# Estimating a mean rate from an uncertain barrier

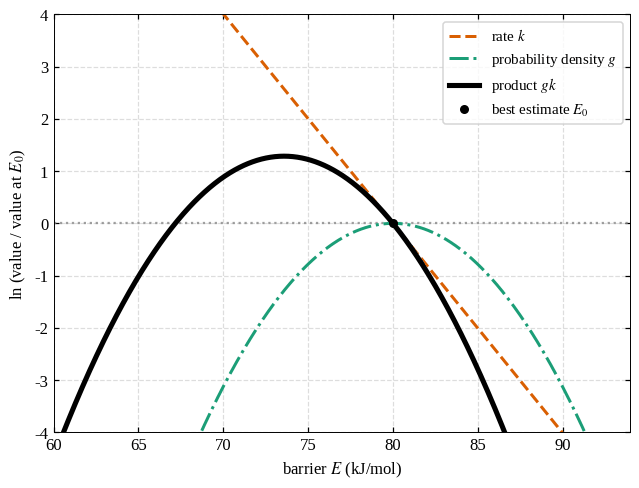

A model reaction has one barrier $E$, known only through a Gaussian probability density $g(E)$ centred on the best estimate $E_0$. Its rate constant is $k(E)=Ae^{-E/RT}$, with the prefactor $A$ and the temperature $T$ known exactly. Each curve shows the natural logarithm of a quantity divided by its own value at $E_0$.

**Exercise**

Use only readings from the figure and a table of the normal distribution.

(a) Estimate $\langle k\rangle/k(E_0)$, where $\langle k\rangle$ is the mean of $k$ over $g$.

(b) Half of $\langle k\rangle$ comes from barriers below some value $E_{1/2}$. How probable is it that the true barrier lies below $E_{1/2}$?

**Solution**

(a) The mean is the area under $gk$ on a linear scale. Since $g$ itself has unit area,

$$\frac{\langle k\rangle}{k(E_0)}=\frac{\int g(E)\,k(E)\,dE}{k(E_0)\int g(E)\,dE}.$$

So we need the ratio of two areas: those under the black and teal curves after undoing the logarithm.

The black curve is the teal parabola plus the orange straight line. Adding a line moves a parabola but leaves its curvature unchanged, so both curves represent Gaussians of equal width. Their areas are then in the ratio of their peak heights. The teal peak is at 0 and the black one at about 1.3:

$$\frac{\langle k\rangle}{k(E_0)}\approx e^{1.3}\approx 3.7.$$

(b) A Gaussian has half its area on each side of its peak, so $E_{1/2}$ lies under the black maximum, at about 73.5 kJ/mol.

The standard deviation $\sigma$ comes from the teal curve, $-(E-E_0)^2/2\sigma^2$. It equals $-2$ at a distance of $2\sigma$ from the centre. The curve passes $-2$ near 72 and 88 kJ/mol, so $\sigma\approx4$ kJ/mol. Then

$$\frac{80-73.5}{4}\approx1.6,$$

and the normal table gives a tail of about 5 %.

Barriers holding about one twentieth of the probability therefore supply half of the mean rate.